\section*{Question: how can the Klein--Gordon velocity square to zero while a packet moves?}

I am working with the free Klein--Gordon equation in the two-component Feshbach--Villars form,
\begin{equation}\label{eq:H}
i\hbar\,\partial_t\Psi=H\Psi,\qquad H=(\tau_3+i\tau_2)\frac{p^2}{2m}+\tau_3\,mc^2,
\end{equation}
where the $\tau_k$ are the Pauli matrices. This $H$ is not Hermitian for $p\neq0$, so I cannot count on a unitary matrix to diagonalise it. Differentiating it with respect to $p$ gives a velocity matrix whose square is zero. Its eigenvalues are therefore zero, yet I expect a particle of momentum $p$ and energy $E$ to move at $pc^2/E$.

Which transformation diagonalises $H$ without an expansion in $p/mc$, and where is the group velocity hiding? Can this be derived in two independent ways, and what does each assume? And what does the velocity do for a packet localised to one Compton length?

\section*{Answer}

The matrix that diagonalises $H$ preserves an indefinite form, the charge. In the new basis the velocity has a diagonal part, which is plus or minus the group velocity, and an off-diagonal part, which oscillates. The two parts anticommute and their squares cancel. The first route below obtains this from the algebra of the Pauli matrices, the second from the solutions and the conserved current of the second-order wave equation.

\subsection*{Conventions and result}

Take one space dimension, a mass $m>0$ and a complex scalar field $\psi(x,t)$ that obeys
\begin{equation}\label{eq:KG}
\hbar^2\partial_t^2\psi=\hbar^2c^2\partial_x^2\psi-m^2c^4\psi .
\end{equation}
Define the two components $\varphi$ and $\chi$ by
\begin{equation}\label{eq:comp}
\varphi+\chi=\psi,\qquad \varphi-\chi=\frac{i\hbar}{mc^2}\,\partial_t\psi .
\end{equation}
A tilde denotes the Fourier transform, $\tilde\psi(p,t)=(2\pi\hbar)^{-1/2}\int e^{-ipx/\hbar}\psi\,dx$, and $\Psi$ is the column $(\tilde\varphi,\tilde\chi)^T$. In this representation $p$ is a real number and $x$ acts as $i\hbar\partial_p$. Integrals run over the whole real line. Write
\begin{equation}
E=+\sqrt{m^2c^4+p^2c^2},\qquad w=\frac{dE}{dp}=\frac{pc^2}{E},
\end{equation}
so that $w$ is the group velocity. Equations \eqref{eq:KG} and \eqref{eq:comp} give
\begin{equation}
i\hbar\partial_t(\tilde\varphi+\tilde\chi)=mc^2(\tilde\varphi-\tilde\chi),\qquad
i\hbar\partial_t(\tilde\varphi-\tilde\chi)=\frac{E^2}{mc^2}(\tilde\varphi+\tilde\chi).
\end{equation}
Half the sum and half the difference of these are the two rows of \eqref{eq:H}, with
\begin{equation}
\tau_1=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\tau_2=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\tau_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}

The charge, and the mean value of an operator $O$ in a state of unit charge, are
\begin{equation}\label{eq:mean}
Q=\int\Psi^\dagger\tau_3\Psi\,dp,\qquad \langle O\rangle=\int\Psi^\dagger\tau_3\,O\,\Psi\,dp .
\end{equation}
The matrix $\tau_3H$ is Hermitian, so $Q$ is conserved and the time dependence of mean values is carried by $O(t)=e^{iHt/\hbar}Oe^{-iHt/\hbar}$. Call an operator \emph{even} if it commutes with $H/E$ and \emph{odd} if it anticommutes with $H/E$. In a basis where $H=\tau_3E$, even means diagonal and odd means off-diagonal.

The first claim is that
\begin{equation}\label{eq:U}
U=\frac{(E+mc^2)-\tau_1(mc^2-E)}{2\sqrt{mc^2E}}
\end{equation}
satisfies
\begin{equation}\label{eq:diag}
\tau_3U^\dagger\tau_3=U^{-1},\qquad UHU^{-1}=\tau_3E .
\end{equation}
The first of these relations, called pseudo-unitarity, says that $U$ preserves $Q$. The second claim is that the velocity is
\begin{equation}\label{eq:v}
v=(\tau_3+i\tau_2)\frac{p}{m},\qquad v^2=0,
\end{equation}
and that in the diagonal basis it evolves as
\begin{equation}\label{eq:vt}
Uv(t)U^{-1}=\frac{pc^2}{E}\left[\tau_3+i\tau_2\,e^{-2i\tau_3Et/\hbar}\right]
=w\begin{pmatrix}1&e^{2iEt/\hbar}\\-e^{-2iEt/\hbar}&-1\end{pmatrix}.
\end{equation}
In that basis the even part is $\tau_3pc^2/E$, and the odd part oscillates at the angular frequency $2E/\hbar$.

\subsection*{Route 1: a hyperbolic rotation in the Pauli algebra}

\textbf{Split the Hamiltonian.} Put $N=\tau_3+i\tau_2$, so that $N^\dagger=\tau_3-i\tau_2$. Different Pauli matrices anticommute and each squares to one, which gives $N^2=\tau_3^2-\tau_2^2=0$. The commutators $[\tau_1,\tau_3]=-2i\tau_2$ and $[\tau_1,\tau_2]=2i\tau_3$ give
\begin{equation}\label{eq:comm}
[\tau_1,N]=-2N,\qquad [\tau_1,N^\dagger]=2N^\dagger .
\end{equation}
Since $\tau_3=(N+N^\dagger)/2$ and $p^2/2m+mc^2/2=E^2/2mc^2$, the Hamiltonian is
\begin{equation}\label{eq:HN}
H=\frac{E^2}{2mc^2}\,N+\frac{mc^2}{2}\,N^\dagger .
\end{equation}
A combination of $N$ and $N^\dagger$ is diagonal when their coefficients are equal, because $\tau_2$ then cancels. We therefore need a transformation that rescales the two terms in opposite senses.

\textbf{Rescale the two terms.} For real $\theta$ let $F(\theta)=e^{\theta\tau_1}Ne^{-\theta\tau_1}$. By \eqref{eq:comm}, $dF/d\theta=-2F$, with $F(0)=N$. The same argument applies to $N^\dagger$ with the opposite sign, so
\begin{equation}\label{eq:scale}
e^{\theta\tau_1}Ne^{-\theta\tau_1}=e^{-2\theta}N,\qquad
e^{\theta\tau_1}N^\dagger e^{-\theta\tau_1}=e^{2\theta}N^\dagger .
\end{equation}
Applied to \eqref{eq:HN}, this gives
\begin{equation}
e^{\theta\tau_1}He^{-\theta\tau_1}=\frac{E^2e^{-2\theta}}{2mc^2}\,N+\frac{mc^2e^{2\theta}}{2}\,N^\dagger .
\end{equation}
The coefficients agree for $e^{2\theta}=E/mc^2$. Both then equal $E/2$, and the right side is $\tau_3E$. For this value of $\theta$,
\begin{equation}\label{eq:theta}
\cosh\theta=\frac{E+mc^2}{2\sqrt{mc^2E}},\qquad
\sinh\theta=\frac{E-mc^2}{2\sqrt{mc^2E}} .
\end{equation}
Because $\tau_1^2=1$, the exponential is $e^{\theta\tau_1}=\cosh\theta+\tau_1\sinh\theta$, which is the matrix $U$ of \eqref{eq:U}. It is Hermitian, and $\tau_3\tau_1\tau_3=-\tau_1$, so
\begin{equation}
\tau_3U^\dagger\tau_3=e^{-\theta\tau_1}=U^{-1}.
\end{equation}
This proves both relations in \eqref{eq:diag}.

\textbf{Transform the velocity.} Define the velocity by the Heisenberg equation. With $x=i\hbar\partial_p$,
\begin{equation}
v=\frac{i}{\hbar}[H,x]=\frac{\partial H}{\partial p}=\frac{p}{m}\,N ,
\end{equation}
and $N^2=0$ completes \eqref{eq:v}. By \eqref{eq:scale} the transformation multiplies $N$ by $mc^2/E$, so
\begin{equation}\label{eq:v0}
UvU^{-1}=w\,\tau_3+i\,w\,\tau_2 .
\end{equation}
The first term is even and the second is odd. In this basis the evolution operator is $e^{-i\tau_3Et/\hbar}$. It commutes with $\tau_3$, while $e^{i\tau_3Et/\hbar}\tau_2=\tau_2e^{-i\tau_3Et/\hbar}$. The first term of \eqref{eq:v0} is thus constant and the second acquires the factor $e^{-2i\tau_3Et/\hbar}$ on its right, which is \eqref{eq:vt}.

The even part squares to $w^2$, the odd part squares to $-w^2$ at every time, and the two anticommute. Their sum therefore squares to zero. Transforming back to the original basis gives
\begin{equation}
v(t)=\frac{pc^2}{E^2}H+\left(v-\frac{pc^2}{E^2}H\right)e^{-2iHt/\hbar},
\end{equation}
so the even part there is $pc^2H/E^2$.

\textbf{Locate the odd part in the position.} The matrix $U$ depends on $p$ and does not commute with $x$. From $d\theta/dp=pc^2/2E^2$ we get
\begin{equation}\label{eq:x}
UxU^{-1}=i\hbar\partial_p-i\hbar\,\frac{pc^2}{2E^2}\,\tau_1 .
\end{equation}
The first term is even, and its commutator with $\tau_3E$, multiplied by $i/\hbar$, is $w\tau_3$. The second term is odd, and the same operation with $[\tau_3,\tau_1]=2i\tau_2$ gives $iw\tau_2$. The group velocity is thus the rate of change of the even part of the position.

\subsection*{Route 2: modes and current of the second-order equation}

\textbf{Start from the conservation law.} Define
\begin{equation}
\rho=\frac{i\hbar}{2mc^2}\left(\psi^*\partial_t\psi-\psi\,\partial_t\psi^*\right),\qquad
j=\frac{\hbar}{2im}\left(\psi^*\partial_x\psi-\psi\,\partial_x\psi^*\right).
\end{equation}
Multiplying \eqref{eq:KG} by $\psi^*$ and subtracting the complex conjugate gives $\partial_t\rho+\partial_xj=0$. By \eqref{eq:comp},
\begin{equation}\label{eq:rho}
\rho=\mathrm{Re}\left[(\varphi+\chi)^*(\varphi-\chi)\right]=|\varphi|^2-|\chi|^2 ,
\end{equation}
so $\int\rho\,dx=Q$ by Parseval's theorem.

\textbf{Solve the wave equation.} Each Fourier component obeys the oscillator equation $\hbar^2\partial_t^2\tilde\psi=-E^2\tilde\psi$. Since $E>0$, its general solution is
\begin{equation}\label{eq:modes}
\tilde\psi=n\,(A+B),\qquad A=a(p)\,e^{-iEt/\hbar},\qquad B=b(p)\,e^{iEt/\hbar}.
\end{equation}
Here $a$ and $b$ are arbitrary complex amplitudes of positive and negative frequency, and $n(p)>0$ is a normalisation still to be chosen. Differentiating gives $i\hbar\partial_t\tilde\psi=nE(A-B)$, so the definitions \eqref{eq:comp} become
\begin{equation}\label{eq:link}
\tilde\varphi+\tilde\chi=n\,(A+B),\qquad \tilde\varphi-\tilde\chi=\frac{nE}{mc^2}\,(A-B).
\end{equation}
Multiply the conjugate of the first equation by the second and take the real part. The cross term $B^*A-A^*B$ is imaginary and drops out, leaving
\begin{equation}\label{eq:charge}
|\tilde\varphi|^2-|\tilde\chi|^2=\frac{n^2E}{mc^2}\left(|A|^2-|B|^2\right).
\end{equation}
Choose $n=\sqrt{mc^2/E}$. The charge is then $Q=\int(|a|^2-|b|^2)\,dp$.

\textbf{Read off the transformation.} With this $n$, solving \eqref{eq:link} for the mode amplitudes gives
\begin{equation}
\begin{pmatrix}A\\B\end{pmatrix}
=\frac{1}{2\sqrt{mc^2E}}\begin{pmatrix}E+mc^2&E-mc^2\\E-mc^2&E+mc^2\end{pmatrix}
\begin{pmatrix}\tilde\varphi\\\tilde\chi\end{pmatrix}.
\end{equation}
The matrix is the $U$ of \eqref{eq:U}: it converts the values of the field and its time derivative into mode amplitudes.

Equation \eqref{eq:charge} now reads $\Psi^\dagger\tau_3\Psi=\Psi^\dagger U^\dagger\tau_3U\Psi$ for every complex column $\Psi$. By the polarisation identity a matrix is fixed by its quadratic form on complex vectors, so $U^\dagger\tau_3U=\tau_3$. Multiplying by $\tau_3$ on the left gives the first relation in \eqref{eq:diag}.

For the second, \eqref{eq:modes} says that $i\hbar\partial_t(U\Psi)=\tau_3E\,U\Psi$. The matrix $U$ does not depend on time, so the same derivative equals $UH\Psi$. The initial data are arbitrary, hence $UH=\tau_3EU$.

\textbf{Follow the centre of charge.} Let $X(t)=\int x\rho\,dx$, and let the field decay fast enough for $X$ to exist and for $xj$ to vanish at infinity. The continuity equation, an integration by parts and Parseval's theorem give
\begin{equation}\label{eq:Xdot}
\frac{dX}{dt}=\int j\,dx=\int\frac{p}{m}\,|\tilde\psi|^2\,dp=\int\frac{p}{m}\,|\tilde\varphi+\tilde\chi|^2\,dp .
\end{equation}
On this route, define $v$ as the momentum-dependent matrix for which $dX/dt=\int\Psi^\dagger\tau_3v\Psi\,dp$ in every state. A state can be concentrated near any momentum with any ratio of its two components, so \eqref{eq:Xdot} fixes the matrix:
\begin{equation}
\tau_3v=\frac{p}{m}\begin{pmatrix}1&1\\1&1\end{pmatrix},\qquad
v=\frac{p}{m}\begin{pmatrix}1&1\\-1&-1\end{pmatrix}.
\end{equation}
This is the velocity in \eqref{eq:v}. Its action is $v\Psi=(p/m)\,\tilde\psi\,(1,-1)^T$. It reads the field $\tilde\psi$, which is the sum of the components, and returns a column whose components sum to zero. A second application therefore gives zero.

\textbf{Insert the modes.} Putting \eqref{eq:modes} into \eqref{eq:Xdot} and using $n^2p/m=w$ gives
\begin{equation}\label{eq:flux}
\frac{dX}{dt}=\int w\left[|a|^2+|b|^2+2\,\mathrm{Re}\left(a^*b\,e^{2iEt/\hbar}\right)\right]dp .
\end{equation}
The integrand equals
\begin{equation}
\begin{pmatrix}a^*&b^*\end{pmatrix}\tau_3\;
w\begin{pmatrix}1&e^{2iEt/\hbar}\\-e^{-2iEt/\hbar}&-1\end{pmatrix}
\begin{pmatrix}a\\b\end{pmatrix}.
\end{equation}
Since $(a,b)^T=U\Psi(0)$, the matrix to the right of $\tau_3$, with its factor $w$, is $Uv(t)U^{-1}$. This is \eqref{eq:vt} again.

The diagonal entries $\pm w$ are the group velocities of the waves $e^{i(px\mp Et)/\hbar}$. The negative-frequency wave has both negative charge and velocity $-w$, so it contributes $+w|b|^2$ to the current. The odd part is the interference of the two waves at the same $p$, whose angular frequencies differ by $2E/\hbar$.

This also resolves the puzzle of the zero eigenvalues. For $p\neq0$ the eigenvectors of $v$ are the multiples of $(1,-1)^T$, which carry zero charge and do not span the space. A mean value of $v$ is therefore not an average over its eigenvalues. For a state with $b=0$, \eqref{eq:flux} gives the constant mean velocity $\int w|a|^2dp$.

\subsection*{What each route assumes}

\textbf{Both routes} assume a free field, so that each momentum evolves by itself, and treat $\psi$ as a complex-valued function with the indefinite form \eqref{eq:mean}. Both need $m>0$, because \eqref{eq:comp} and \eqref{eq:U} divide by the mass. Neither expands in $p/mc$, so the results hold at every real momentum.

\textbf{Route 1} takes the Hamiltonian \eqref{eq:H} as given, takes $i\hbar\partial_p$ as the position, and defines the velocity by the Heisenberg equation. It uses no density and no current. Its matrix identities hold at each momentum separately, with no condition on the shape of a packet; \eqref{eq:x} needs states differentiable in $p$. The form $e^{\theta\tau_1}$ with real $\theta$ is a trial form that the calculation confirms, and pseudo-unitarity follows from it.

\textbf{Route 2} takes the second-order equation and its density $\rho$ as given, and defines the velocity by the motion of the centre of charge. It uses no commutator. It needs the decay at infinity stated before \eqref{eq:Xdot}. It also needs $\psi$ and $\partial_t\psi$ to be independent initial data, since states with $b=0$ would reveal just one entry of \eqref{eq:vt}. Pseudo-unitarity is imposed here through the choice of $n$, and the form of $U$ follows from it.

\textbf{The two definitions of velocity agree} because they refer to the same position. By \eqref{eq:rho} and Parseval's theorem $X=\langle x\rangle$, and the Hermiticity of $\tau_3H$ gives $d\langle x\rangle/dt=\langle(i/\hbar)[H,x]\rangle$. If the even part of \eqref{eq:x} is taken as the position instead, the velocity in the diagonal basis is $w\tau_3$ and does not oscillate.

\textbf{Both routes fix the same phases}, one through a real $\theta$ and the other through a positive $n$ common to both modes. If $U_1$ also satisfies \eqref{eq:diag}, then $U_1U^{-1}$ commutes with $\tau_3$ and is diagonal. It is also pseudo-unitary, so its entries have unit modulus. This freedom multiplies the off-diagonal entries of \eqref{eq:vt} by time-independent phases and leaves the even part and the frequency unchanged.

\subsection*{A packet localised to one Compton length}

Let $\lambda=\hbar/mc$ be the reduced Compton length, and take the initial state
\begin{equation}
\varphi(x,0)=(2\pi\sigma^2)^{-1/4}\exp\left(-\frac{x^2}{4\sigma^2}+\frac{ip_0x}{\hbar}\right),\qquad \chi(x,0)=0,
\end{equation}
with $\sigma/\lambda=1$ and $p_0=0.5\,mc$. The initial charge density is a Gaussian of root-mean-square width $\sigma$, with $Q=1$ and $X(0)=0$. In momentum space $\Psi(0)=(g,0)^T$, where
\begin{equation}
g(p)=(2\pi s^2)^{-1/4}\exp\left[-\frac{(p-p_0)^2}{4s^2}\right],\qquad s=\frac{\hbar}{2\sigma}=0.50\,mc .
\end{equation}

\textbf{Negative-frequency content.} Applying $U$ gives $a=g\cosh\theta$ and $b=g\sinh\theta$. The negative-frequency waves carry the charge $-Q_-$ and the positive-frequency waves $1+Q_-$, where by \eqref{eq:theta}
\begin{equation}
Q_-=\int g^2\,\frac{(E-mc^2)^2}{4mc^2E}\,dp=0.0145.
\end{equation}
The inequalities $E-mc^2\le p^2/2m$ and $E\ge mc^2$, with the fourth moment of the Gaussian, give
\begin{equation}
Q_-\le\frac{p_0^4+6p_0^2s^2+3s^4}{16\,m^4c^4}.
\end{equation}
For a packet at rest the bound is $\tfrac{3}{16}(\lambda/2\sigma)^4$, which falls as the fourth power of the width. At $\sigma=\lambda$ and $p_0=0$ it equals $0.0117$, and the integral itself is $0.0056$.

\textbf{Mean velocity.} The matrix \eqref{eq:vt} gives
\begin{equation}
\langle v\rangle=\int g^2w\left[\cosh2\theta+\sinh2\theta\,\cos\frac{2Et}{\hbar}\right]dp=v_{\rm d}+v_{\rm osc}(t).
\end{equation}
With $e^{2\theta}=E/mc^2$, the drift from the even part and the oscillation from the odd part are
\begin{equation}\label{eq:parts}
v_{\rm d}=\int g^2\,\frac{p}{2m}\left(1+\frac{m^2c^4}{E^2}\right)dp,\qquad
v_{\rm osc}=\int g^2\,\frac{p}{2m}\,\frac{w^2}{c^2}\cos\frac{2Et}{\hbar}\,dp .
\end{equation}
Route 2 reaches these without $U$. The condition $\chi=0$ means $i\hbar\partial_t\psi=mc^2\psi$ at $t=0$, so
\begin{equation}
\tilde\psi=g\left[\cos\frac{Et}{\hbar}-i\,\frac{mc^2}{E}\sin\frac{Et}{\hbar}\right].
\end{equation}
Inserting this in \eqref{eq:Xdot} and using the double-angle formulas reproduces \eqref{eq:parts}.

At $t=0$ the two parts add up to $p_0/m$. For the moving packet they are $v_{\rm d}=0.3917\,c$ and $v_{\rm osc}(0)=0.1083\,c$. For $p_0=0$ both integrands are odd in $p$, so the centre stays at rest although $Q_->0$.

\textbf{Displacement.} Integrating over time gives
\begin{equation}
X(t)=v_{\rm d}\,t+\xi(t),\qquad
\xi(t)=\frac{\lambda}{4}\int g^2\,\frac{w^3}{c^3}\sin\frac{2Et}{\hbar}\,dp .
\end{equation}
Since $|w|<c$, the centre departs from uniform motion by less than $\lambda/4$. Keeping the weight $|w/c|^3$ in the integral sharpens the bound for this packet to $|\xi|\le0.0404\,\lambda$. The integrals take the following values.

\begin{center}
\begin{tabular}{ccc}
$mc^2t/\hbar$ & $\langle v\rangle/c$ & $\xi/\lambda$\\
\hline
$0$ & $0.5000$ & $0$\\
$1/2$ & $0.3998$ & $0.0358$\\
$1$ & $0.2988$ & $0.0082$\\
$2$ & $0.4493$ & $-0.0133$\\
$3$ & $0.3701$ & $0.0130$\\
$5$ & $0.4015$ & $0.0019$
\end{tabular}
\end{center}

The mean velocity starts above the drift, lies below it at $t=\hbar/mc^2$, and is above it again at $t=2\hbar/mc^2$. Each momentum oscillates with constant amplitude at its own frequency $2E/\hbar$, and the packet superposes these frequencies. On each of the half-lines $p>0$ and $p<0$, taking $E$ as the integration variable turns $v_{\rm osc}$ and $\xi$ into Fourier integrals of absolutely integrable functions. By the Riemann--Lebesgue lemma both tend to zero as $t\to\infty$, and the mean velocity tends to $v_{\rm d}$, the mean value of the even part.

How quickly does the mean velocity settle to the drift? The plot shows $\langle v\rangle$ from \eqref{eq:parts} against time for the packet with $\sigma/\lambda=1$ and $p_0=0.5\,mc$, with the drift $v_{\rm d}=0.3917\,c$ as a horizontal line. The velocity starts at $p_0/m$ and swings about the drift, and the swings fade within a few periods as the different momenta fall out of phase.

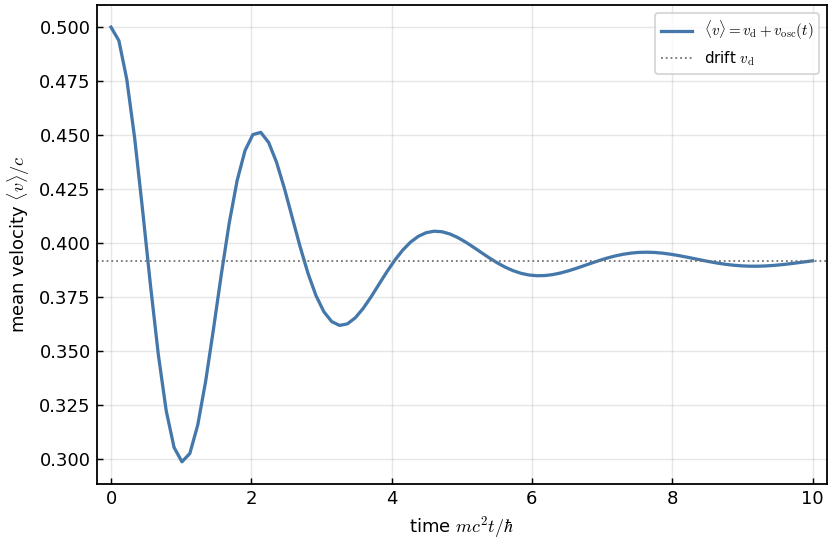

